\section*{Depletion width of an ungated sheet at an edge contact}

\subsection*{Question}

A monolayer of n-doped MoS$_2$ lies in thick HfO$_2$ and ends on a metal plane perpendicular to it. There is no gate. The donor density per area is $N=$ 0.1 nm$^{-2}$, and the band bending between the metal and the undepleted sheet corresponds to a voltage $V=$ 0.4 V. Find the depletion width $W$ and the in-plane field in the depleted strip.

\subsection*{Premises and conventions}

The metal surface is the plane $x=0$. The sheet is the half-plane $z=0$, $x>0$, and nothing depends on $y$. The sheet has no thickness in the electrostatic model, and a uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills the whole region $x>0$. The oxide enters through an assumed relative permittivity $\varepsilon_r=$ 20, so the numerical results belong to this model.

The elementary charge $e$ is positive, and $\mathbf E=-\nabla\varphi$. The potential is $\varphi=0$ on the metal and $\varphi=V>0$ on the undepleted sheet. All donors are ionised. The depletion is abrupt:
\begin{itemize}
\item For $0<x<W$ there are no electrons, and the sheet charge per area is $\sigma=eN$.
\item For $x>W$ electrons of density $n(x)\ge 0$ arrange themselves so that the sheet is an equipotential. The charge there is $\sigma=e(N-n)$, and $n$ falls continuously to zero at $x=W$.
\end{itemize}
The field vanishes far from the contact line $x=z=0$. It is finite elsewhere and grows at most logarithmically at that line.

\subsection*{Wrong attempt}

\textbf{The solution in this part is wrong, and so is its answer.}

Spread the donors over the layer thickness $t$, which gives a volume density $N/t$. The symbol 2H denotes a stacking period of two layers, so $t=c/2$. With the compiled lattice constant $c=$ 12.294 \AA{} at 300 K (arXiv:1605.07067), $t=$ 0.615 nm. Poisson's equation along $x$ is then written as
\begin{equation}
\frac{dE_x}{dx}=\frac{eN}{\varepsilon t}.
\label{eq:faulty}
\end{equation}
With $E_x=0$ at the depletion edge, now called $W_{\mathrm b}$, integration gives
\begin{equation}
E_x=-\frac{eN}{\varepsilon t}\,(W_{\mathrm b}-x).
\end{equation}
A second integration gives the voltage,
\begin{equation}
V=-\int_0^{W_{\mathrm b}}E_x\,dx=\frac{eN W_{\mathrm b}^2}{2\varepsilon t},
\end{equation}
and therefore the bulk square-root law
\begin{equation}
W_{\mathrm b}=\sqrt{\frac{2\varepsilon V t}{eN}}.
\label{eq:wrong}
\end{equation}
The wrong answer is $W_{\mathrm b}=$ 2.33 nm.

\subsection*{Symptom}

The answer contains $t$, but the electrostatic problem does not. If the same donors per area are placed in a layer half as thick, Eq.~\eqref{eq:wrong} shortens the depletion by a factor $\sqrt2$. In the limit $t\to0$ at fixed $N$ it gives no depletion width at all, although the charge per area and the voltage are unchanged.

Dimensions show which dependence on $V$ is required. The field equations and boundary conditions contain the charge through $eN/\varepsilon$, which is a field, and they contain the voltage $V$. To form a length from these two quantities, write $V^a(eN/\varepsilon)^b$. Its unit is $\mathrm V^{a+b}\,\mathrm m^{-b}$, so $b=-1$ and $a=1$. Hence
\begin{equation}
W=C\,\frac{\varepsilon V}{eN},
\label{eq:scale}
\end{equation}
where $C$ is a pure number. The width is linear in $V$. A square root of $V$ needs a second length, and the attempt supplied it by bringing in $t$.

\subsection*{Faulty line}

The fault is Eq.~\eqref{eq:faulty}. Gauss's law inside a layer of thickness $t$ reads
\begin{equation}
\frac{\partial E_x}{\partial x}+\frac{\partial E_z}{\partial z}=\frac{eN}{\varepsilon t}.
\end{equation}
Averaging over the thickness, with $\langle E_x\rangle$ for the averaged in-plane field, gives
\begin{equation}
\frac{d\langle E_x\rangle}{dx}+\frac{E_z(t/2)-E_z(-t/2)}{t}=\frac{eN}{\varepsilon t}.
\label{eq:average}
\end{equation}
The attempt dropped the second term. That would require the flux leaving through the two faces of the layer to vanish.

Multiply Eq.~\eqref{eq:average} by $t$ and let $t\to0$ at fixed $N$ and at a fixed point inside the depleted strip. The in-plane derivative stays finite there, so its product with $t$ vanishes. What remains is
\begin{equation}
E_z(0^+)-E_z(0^-)=\frac{eN}{\varepsilon}.
\end{equation}
In the sheet limit the dropped term therefore balances the whole donor charge. The flux passes through the dielectric above and below the sheet, and the problem has to be solved in the $(x,z)$ plane.

\subsection*{Mended derivation}

\paragraph{Step 1: boundary conditions.}
The arrangement is symmetric about the sheet, so $E_z(x,0^-)=-E_z(x,0^+)$, and Gauss's law gives
\begin{equation}
E_z(x,0^+)=\frac{\sigma(x)}{2\varepsilon}.
\label{eq:gauss}
\end{equation}
Because $\varphi=0$ on the metal, the potential can be continued to $x<0$ as an odd function of $x$. This replaces the metal by image charges of opposite sign. The continued potential obeys Laplace's equation in the whole upper half-plane $z>0$.

Put $w=x+iz$ and define
\begin{equation}
F(w)=E_x-iE_z .
\end{equation}
The equations $\nabla\cdot\mathbf E=0$ and $\nabla\times\mathbf E=0$ are the Cauchy--Riemann equations for $F$, so $F$ is analytic for $z>0$. On the real axis, approached from above, it satisfies
\begin{equation}
\operatorname{Im}F=-\frac{eN}{2\varepsilon}\,\operatorname{sgn}x\quad(0<|x|<W),\qquad
\operatorname{Re}F=0\quad(|x|>W).
\label{eq:bc}
\end{equation}
The first condition states the depletion charge and its image. The second states that the undepleted sheet and its image are equipotentials.

\paragraph{Step 2: solution.}
The function
\begin{equation}
F(w)=-\frac{i\,eN}{\pi\varepsilon}\,\arcsin\frac{W}{w}
\label{eq:F}
\end{equation}
meets these conditions. For $z>0$ the argument $W/w$ lies in the lower half-plane, where the principal arcsine is analytic. As $|w|\to\infty$, $F\to0$. For $|x|>W$ the arcsine is real, so $F$ is imaginary. For $0<x<W$ the argument approaches a real number $s=W/x>1$ from below, and there
\begin{equation}
\arcsin(s-i0)=\frac{\pi}{2}-i\,\operatorname{arccosh}s .
\label{eq:branch}
\end{equation}
This gives $\operatorname{Im}F=-eN/(2\varepsilon)$, as required. On $-W<x<0$ the real part of the arcsine is $-\pi/2$, which gives the opposite sign.

\paragraph{Step 3: uniqueness.}
Let $D$ be the difference of two solutions with the same $W$. By Eq.~\eqref{eq:bc}, $D$ is real for $0<|x|<W$ and imaginary for $|x|>W$, so $D^2$ is real on the real axis apart from the points $0$ and $\pm W$. Reflection in the real axis continues $D^2$ analytically to the lower half-plane. The three remaining points are removable singularities, because $D$ is finite at $\pm W$ and grows at most logarithmically at $0$. Thus $D^2$ is analytic in the whole plane and vanishes at infinity. By Liouville's theorem $D=0$, and Eq.~\eqref{eq:F} is the solution.

\paragraph{Step 4: field and charge.}
The real part of $F$ on the depleted strip follows from Eq.~\eqref{eq:branch}:
\begin{equation}
E_x(x)=-\frac{eN}{\pi\varepsilon}\,\operatorname{arccosh}\frac{W}{x},\qquad 0<x<W .
\label{eq:field}
\end{equation}
The minus sign means that the field points from the positive donors towards the metal. On the undepleted part, Eqs.~\eqref{eq:gauss} and \eqref{eq:F} give
\begin{equation}
\sigma(x)=\frac{2eN}{\pi}\arcsin\frac{W}{x},\qquad
n(x)=\frac{2N}{\pi}\arccos\frac{W}{x},\qquad x>W .
\label{eq:charge}
\end{equation}
The electron density is non-negative and starts from zero at $x=W$, as the premises demand. The undepleted part is an equipotential but carries a net charge, which tends to zero at large $x$.

\paragraph{Step 5: voltage.}
Integrating Eq.~\eqref{eq:field} from the metal gives
\begin{equation}
\varphi(x)=\frac{eN}{\pi\varepsilon}\left[x\,\operatorname{arccosh}\frac{W}{x}+W\arcsin\frac{x}{W}\right],\qquad 0<x\le W .
\label{eq:phi}
\end{equation}
Differentiation confirms this: the two terms in $W/\sqrt{W^2-x^2}$ cancel, and the inverse hyperbolic cosine remains. The bracket vanishes as $x\to0$. At $x=W$ the first term is zero and the second is $\pi W/2$, so
\begin{equation}
V=\frac{eNW}{2\varepsilon},\qquad
\boxed{\,W=\frac{2\varepsilon V}{eN}\,}.
\label{eq:result}
\end{equation}
The number in Eq.~\eqref{eq:scale} is $C=2$.

\subsection*{Two checks}

\paragraph{Coulomb's law.}
A line charge $\lambda$ per length produces the field $\lambda/(2\pi\varepsilon r)$ at distance $r$. Summing over the sheet charge at $x'$ and its image at $-x'$ gives
\begin{equation}
E_x(x)=\frac{1}{\pi\varepsilon}\,\mathrm{P}\!\!\int_0^\infty\frac{\sigma(x')\,x'}{x^2-x'^2}\,dx',
\end{equation}
where P denotes the principal value. Take $x=W/2$ and measure the field in units of $eN/(\pi\varepsilon)$. The depleted strip contributes $-\tfrac12\ln3$. With $x'=W/s$ the undepleted part contributes
\begin{equation}
-\frac{2}{\pi}\int_0^1\frac{\arcsin s}{s\,(1-s^2/4)}\,ds .
\end{equation}
The sum is −1.3170, and Eq.~\eqref{eq:field} gives $-\operatorname{arccosh}2=$ −1.3170.

\paragraph{A path through the dielectric.}
The voltage must be the same along a quarter circle of radius $r>W$ from the metal to the undepleted sheet. With $w=re^{i\theta}$, Eq.~\eqref{eq:F} gives
\begin{equation}
V=\frac{eN}{\pi\varepsilon}\int_0^{\pi/2}\operatorname{Re}\!\left[r e^{i\theta}\arcsin\!\left(\frac{W}{r}e^{-i\theta}\right)\right]d\theta .
\end{equation}
In the power series of the arcsine the leading term contributes $\pi W/2$. Every later term contains $\cos 2m\theta$ with a positive integer $m$, and its integral over the quarter circle is zero. The result is again $V=eNW/(2\varepsilon)$.

\subsection*{Size of the error}

For the stated doping and voltage, and the assumed permittivity, Eq.~\eqref{eq:result} gives $W=$ 8.84 nm. The wrong attempt gave 2.33 nm. Comparing Eqs.~\eqref{eq:wrong} and \eqref{eq:result},
\begin{equation}
W_{\mathrm b}^2=Wt,\qquad \frac{W}{W_{\mathrm b}}=\sqrt{\frac{W}{t}} .
\label{eq:ratio}
\end{equation}
The correct width is larger by a factor of 3.79. Relative to the correct value, the wrong one is too short by 73.6 \%.

The error can also be stated as a voltage. In the sheet model, a depleted strip as short as $W_{\mathrm b}$ corresponds to
\begin{equation}
V_{\mathrm b}=\frac{eNW_{\mathrm b}}{2\varepsilon}=V\,\frac{W_{\mathrm b}}{W},
\end{equation}
which is 0.105 V instead of the required 0.4 V.

The error depends on the voltage, because the two laws have different powers of $V$:

\begin{center}
\begin{tabular}{cccc}
$V$ (V) & correct $W$ (nm) & wrong $W_{\mathrm b}$ (nm) & $W/W_{\mathrm b}$\\
\hline
0.2 & 4.42 & 1.65 & 2.68\\
0.4 & 8.84 & 2.33 & 3.79\\
0.8 & 17.7 & 3.30 & 5.36\\
\end{tabular}
\end{center}

From one row to the next the voltage doubles. The correct width doubles with it, while the wrong width grows by $\sqrt2$. The two formulas cross where $W=t$, that is at
\begin{equation}
V_\times=\frac{eNt}{2\varepsilon},
\end{equation}
or 0.0278 V with the present inputs. All three voltages in the table lie above the crossing, so the bulk formula underestimates the width in each row.

At which voltages does the bulk formula make the depletion too long, and at which too short? Both widths are plotted against $V$ on logarithmic axes, with $N=$ 0.1 nm$^{-2}$, $\varepsilon_r=$ 20 and $t=$ 0.615 nm held fixed. The wrong width is the larger one below $V_\times$ and the smaller one above it, and the ratio between the two grows with distance from the crossing on either side.

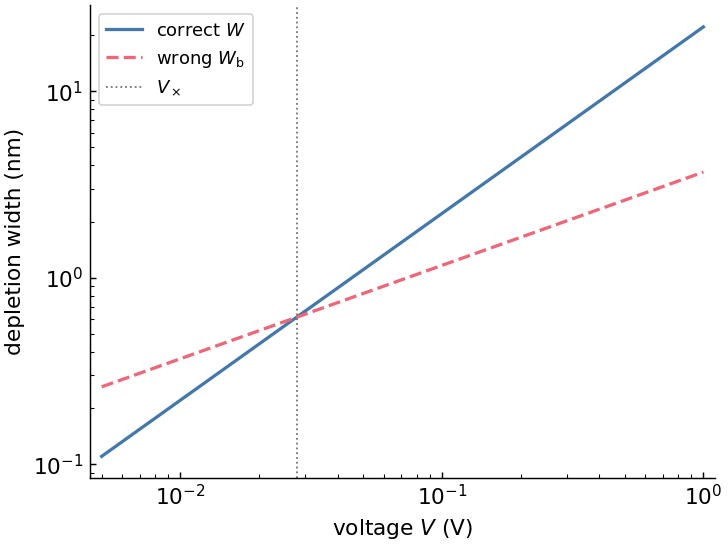

The fields differ as well. The mean in-plane field in the depleted strip is
\begin{equation}
\frac{V}{W}=\frac{eN}{2\varepsilon},
\end{equation}
which does not depend on $V$ and equals 0.0452 V/nm. The wrong attempt gives a mean field $V/W_{\mathrm b}$ of 0.172 V/nm, and this grows as $\sqrt V$.

\subsection*{Answer}

Under the stated premises the depletion width is $W=2\varepsilon V/(eN)$, which is 8.84 nm for the model sheet. The in-plane field has magnitude $(eN/\pi\varepsilon)\operatorname{arccosh}(W/x)$ and points towards the metal. At $x=W/2$ its magnitude is 0.0379 V/nm.